\section*{Settling time of a resistive edge termination}

\subsection*{Problem}

A film of oxygen-doped polysilicon spans a silicon edge termination of length $L = 200\,\mu\mathrm{m}$ between two metal contacts at $x=0$ and $x=L$. Under the film lie an oxide, a depleted silicon layer and a conducting substrate. The structure is in a steady state until, at $t=0$, the potential of the contact at $x=L$ is raised by $V_0 = 100\,\mathrm{V}$. The other contact and the substrate keep their potentials.

The data are listed below. Since they include assumed parameters, the numerical results describe this model stack.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Origin \\
\hline
Film resistivity $\rho$ & $1.0 \times 10^{8}\,\Omega\,\mathrm{cm}$ & assumed \\
Film thickness $h$ & $0.5\,\mu\mathrm{m}$ & assumed \\
Oxide thickness $d_{\mathrm{ox}}$ & $1\,\mu\mathrm{m}$ & assumed \\
Oxide dielectric constant $\varepsilon_{\mathrm{ox}}$ & $3.9$ & assumed \\
Depleted silicon thickness $d_{\mathrm{Si}}$ & $10\,\mu\mathrm{m}$ & assumed \\
Silicon static dielectric constant $\varepsilon_{\mathrm{Si}}$ & $11.7$ & compiled value, Ioffe Institute \\
Length $W$ along the device edge & $40\,\mathrm{mm}$ & assumed \\
\hline
\end{tabular}
\end{center}

The model rests on four premises, which set the range of validity of the results.

\begin{enumerate}
\item The film is uniform and ohmic, with a constant sheet resistance $R_s=\rho/h$. The edge is straight, and nothing varies along it.
\item The contacts fix the potentials of the film ends, and the substrate is a backplane at fixed potential.
\item A standing bias keeps the silicon layer depleted through its whole thickness before and after the step. Its space charge is fixed, and no conduction current crosses the stack.
\item The fields are quasi-static. The stack is thin compared with $L$, and the electric displacement in it is taken as vertical, so each element of the film couples to the backplane directly beneath it and to nothing else.
\end{enumerate}

\noindent The tasks are the following.

\begin{enumerate}
\item[(a)] Derive the equation for the film potential and find its slowest time constant.
\item[(b)] Find the potential after the step, and the time at which the change at the midpoint is within a fraction $\delta=0.01$ of its final value.
\item[(c)] Find the time at which the change of the lateral field is within the same fraction of its final value everywhere in the film.
\item[(d)] Find the largest sheet resistance for which the field settles in $t_*=10\,\mathrm{ms}$, and the steady current that this choice costs.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Equation of the film and its slowest mode}

Let $V(x,t)$ be the change of the film potential from the steady state before the step. Likewise, $\sigma(x,t)$ is the change of the film charge per area, and $K(x,t)$ is the change of the current per unit edge length, counted positive along $+x$. SI units are used.

The fixed space charge drops out of these differences. By Gauss's law, $\sigma$ changes the vertical displacement by the same amount in the oxide and in the silicon. Adding the voltage drops across the two layers gives $V=\sigma/C$, with the capacitance per area
\begin{equation}
C=\frac{\varepsilon_0}{d_{\mathrm{ox}}/\varepsilon_{\mathrm{ox}}+d_{\mathrm{Si}}/\varepsilon_{\mathrm{Si}}}
=\frac{8.85\,\mathrm{pF/m}}{1.11\,\mu\mathrm{m}}
=7.97\,\mu\mathrm{F/m^2}.
\label{eq:cap}
\end{equation}
The sheet resistance is $R_s=\rho/h=2.00 \times 10^{12}\,\Omega$. Ohm's law and charge conservation in the film read
\begin{equation}
K=-\frac{1}{R_s}\frac{\partial V}{\partial x},
\qquad
\frac{\partial\sigma}{\partial t}=-\frac{\partial K}{\partial x}.
\label{eq:ohm}
\end{equation}
Inserting $\sigma=CV$ and eliminating $K$ yields a diffusion equation,
\begin{equation}
\frac{\partial V}{\partial t}=\frac{1}{R_sC}\,\frac{\partial^2V}{\partial x^2},
\label{eq:diff}
\end{equation}
with $V(0,t)=0$ and $V(L,t)=V_0$ for $t>0$. The initial condition is $V(x,0)=0$ for $0<x<L$, because no additional charge has yet reached the interior.

A steady solution of Eq.~\eqref{eq:diff} has zero curvature, so the final profile is the straight line $V_0x/L$. The deviation $u=V-V_0x/L$ obeys the same equation and vanishes at both ends. The separated solutions that meet these end conditions are
\begin{equation}
u_n=\sin\!\left(\frac{n\pi x}{L}\right)e^{-t/\tau_n},
\qquad n=1,2,3,\dots
\label{eq:modes}
\end{equation}
Substitution into Eq.~\eqref{eq:diff} gives $1/\tau_n=(n\pi/L)^2/(R_sC)$, that is, $\tau_n=\tau/n^2$ with
\begin{equation}
\boxed{\tau=\frac{R_sCL^2}{\pi^2}}
\label{eq:tau}
\end{equation}
The sines form a complete set on the interval, so every deviation is a sum of these modes, and $\tau$ is the slowest time constant. With $\Omega\,\mathrm{F}=\mathrm{s}$,
\begin{equation}
\tau=\frac{(2.00 \times 10^{12}\,\Omega)\,(7.97\,\mu\mathrm{F/m^2})\,(200\,\mu\mathrm{m})^2}{\pi^2}
=64.6\,\mathrm{ms}.
\end{equation}
The film resistance is $R_sL/W$ and its total capacitance is $CLW$. Their product is $\pi^2\tau$, so $W$ cancels, while doubling $L$ multiplies $\tau$ by four.

\subsubsection*{(b) Potential after the step}

The initial deviation is $u(x,0)=-V_0x/L$. One integration by parts gives its sine coefficients,
\begin{equation}
b_n=-\frac{2}{L}\int_0^L\frac{V_0x}{L}\sin\!\left(\frac{n\pi x}{L}\right)dx
=\frac{2V_0(-1)^n}{n\pi}.
\end{equation}
Since $b_1\neq0$, the step excites the slowest mode. The potential is
\begin{equation}
V(x,t)=V_0\left[\frac{x}{L}+\frac{2}{\pi}\sum_{n=1}^{\infty}\frac{(-1)^n}{n}
\sin\!\left(\frac{n\pi x}{L}\right)e^{-n^2t/\tau}\right].
\label{eq:step}
\end{equation}
At the midpoint the even modes vanish. Writing $n=2m+1$ for the others, we obtain
\begin{equation}
\frac{V(L/2,t)}{V_0/2}=1-\frac{4}{\pi}\sum_{m=0}^{\infty}\frac{(-1)^m}{2m+1}\,e^{-(2m+1)^2t/\tau}.
\label{eq:mid}
\end{equation}
Keeping the term $m=0$ and setting the shortfall equal to $\delta$ gives
\begin{equation}
t_V=\tau\ln\frac{4}{\pi\delta}
=4.85\times64.6\,\mathrm{ms}
=313\,\mathrm{ms}.
\end{equation}
The series alternates and its terms decrease, so the omitted part is smaller than the first omitted term. Relative to the term kept, this bound is $\tfrac13e^{-8t_V/\tau}=4.8 \times 10^{-18}$.

\subsubsection*{(c) Lateral field}

Define $\mathcal{E}=\partial V/\partial x$, the change of the lateral field counted positive along $-x$. Its final value is $\mathcal{E}_\infty=V_0/L=5\,\mathrm{kV/cm}$. For $t>0$, Eq.~\eqref{eq:step} may be differentiated term by term:
\begin{equation}
\frac{\mathcal{E}(x,t)}{\mathcal{E}_\infty}
=1+2\sum_{n=1}^{\infty}(-1)^n\cos\!\left(\frac{n\pi x}{L}\right)e^{-n^2t/\tau}.
\label{eq:field}
\end{equation}
The factor $(-1)^n\cos(n\pi x/L)$ has magnitude at most 1, and at $x=L$ it equals $+1$ for every $n$. The largest departure from $\mathcal{E}_\infty$ therefore lies at the stepped contact, where
\begin{equation}
\frac{\mathcal{E}(L,t)}{\mathcal{E}_\infty}=1+2\sum_{n=1}^{\infty}e^{-n^2t/\tau}.
\label{eq:peak}
\end{equation}
This excess falls monotonically with time. Once it has dropped to $\delta$, the whole film stays within the tolerance. The term $n=1$ gives
\begin{equation}
t_E=\tau\ln\frac{2}{\delta}
=5.30\times64.6\,\mathrm{ms}
=342\,\mathrm{ms}.
\label{eq:tE}
\end{equation}
To bound the omitted terms, use $n^2\ge4+5(n-2)$ for integers $n\ge2$ and sum the resulting geometric series. Relative to the term kept, they amount to at most $e^{-3t_E/\tau}/(1-e^{-5t_E/\tau})=1.3 \times 10^{-7}$. The field settles later than the midpoint potential, by $t_E-t_V=\tau\ln(\pi/2)=29.2\,\mathrm{ms}$.

Equations~\eqref{eq:mid} and \eqref{eq:field} give the following course of the relaxation.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t/\tau$ & $t$ (ms) & $V(L/2,t)/(V_0/2)$ & $\mathcal{E}(0,t)/\mathcal{E}_\infty$ & $\mathcal{E}(L,t)/\mathcal{E}_\infty$ \\
\hline
$0.5$ & $32.3$ & $0.232$ & $0.036$ & $2.507$ \\
$1$ & $64.6$ & $0.532$ & $0.301$ & $1.773$ \\
$2$ & $129$ & $0.828$ & $0.730$ & $1.271$ \\
$5$ & $323$ & $0.991$ & $0.987$ & $1.013$ \\
\hline
\end{tabular}
\end{center}

At the time of the first row, the added field at the stepped contact is $12.5\,\mathrm{kV/cm}$, more than twice its final value. At the other contact it is $0.180\,\mathrm{kV/cm}$, less than a tenth of the final value.

Equation~\eqref{eq:field} also gives the field between the contacts, plotted here at the four times of the table for $V_0=100\,\mathrm{V}$, $L=200\,\mu\mathrm{m}$ and $\tau=64.6\,\mathrm{ms}$. The added field is at first concentrated near the stepped contact at $x=L$ and then levels out toward $\mathcal{E}_\infty=5\,\mathrm{kV/cm}$, from above at that contact and from below at the other. At $t=5\,\tau$, shortly before $t_E$, the largest departure from the final value is $1.3\,\%$.

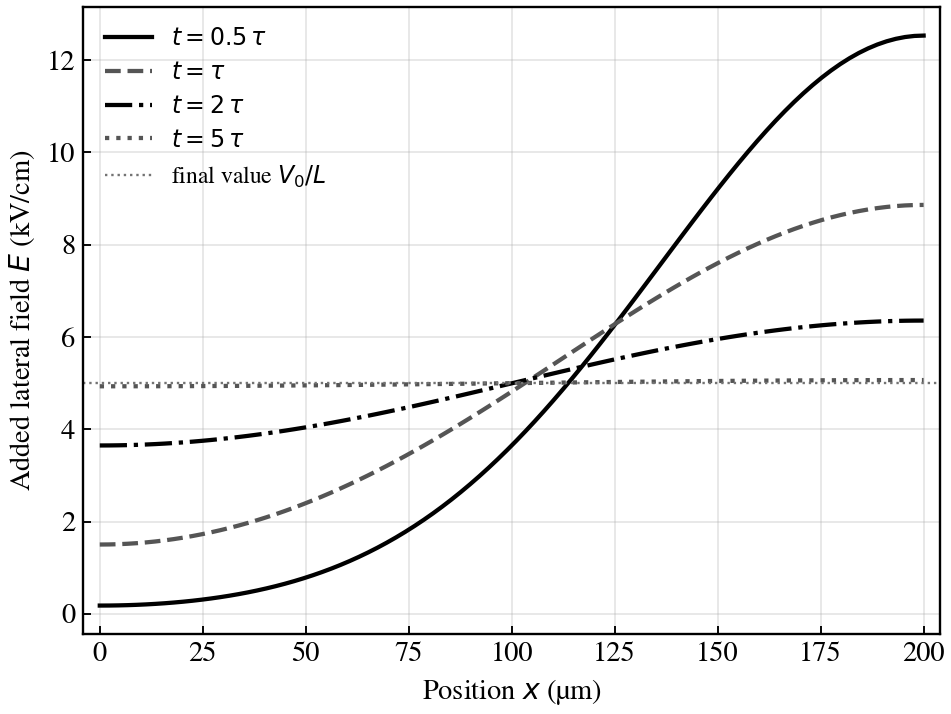

\subsubsection*{(d) Settling time against leakage}

By Eq.~\eqref{eq:ohm}, the step raises the magnitude of the steady current flowing from $x=L$ to $x=0$, for a standing bias of the same sign, by
\begin{equation}
\Delta I=\frac{WV_0}{R_sL}=10\,\mathrm{nA}.
\end{equation}
Multiplying by Eq.~\eqref{eq:tE} and using Eq.~\eqref{eq:tau} removes the sheet resistance:
\begin{equation}
\Delta I\,t_E=\frac{CLWV_0}{\pi^2}\ln\frac{2}{\delta}=3.42\,\mathrm{nC}.
\label{eq:trade}
\end{equation}
The requirement $t_E\le t_*$ becomes
\begin{equation}
R_s\le\frac{\pi^2t_*}{CL^2\ln(2/\delta)}=5.84 \times 10^{10}\,\Omega,
\end{equation}
which at the same film thickness means $\rho\le2.92 \times 10^{6}\,\Omega\,\mathrm{cm}$. At this limit Eq.~\eqref{eq:trade} gives $\Delta I=342\,\mathrm{nA}$. With the geometry and the capacitance of Eq.~\eqref{eq:cap} unchanged, shortening the settling time from $342\,\mathrm{ms}$ to $10\,\mathrm{ms}$ thus raises the steady film current by a factor of $34.2$.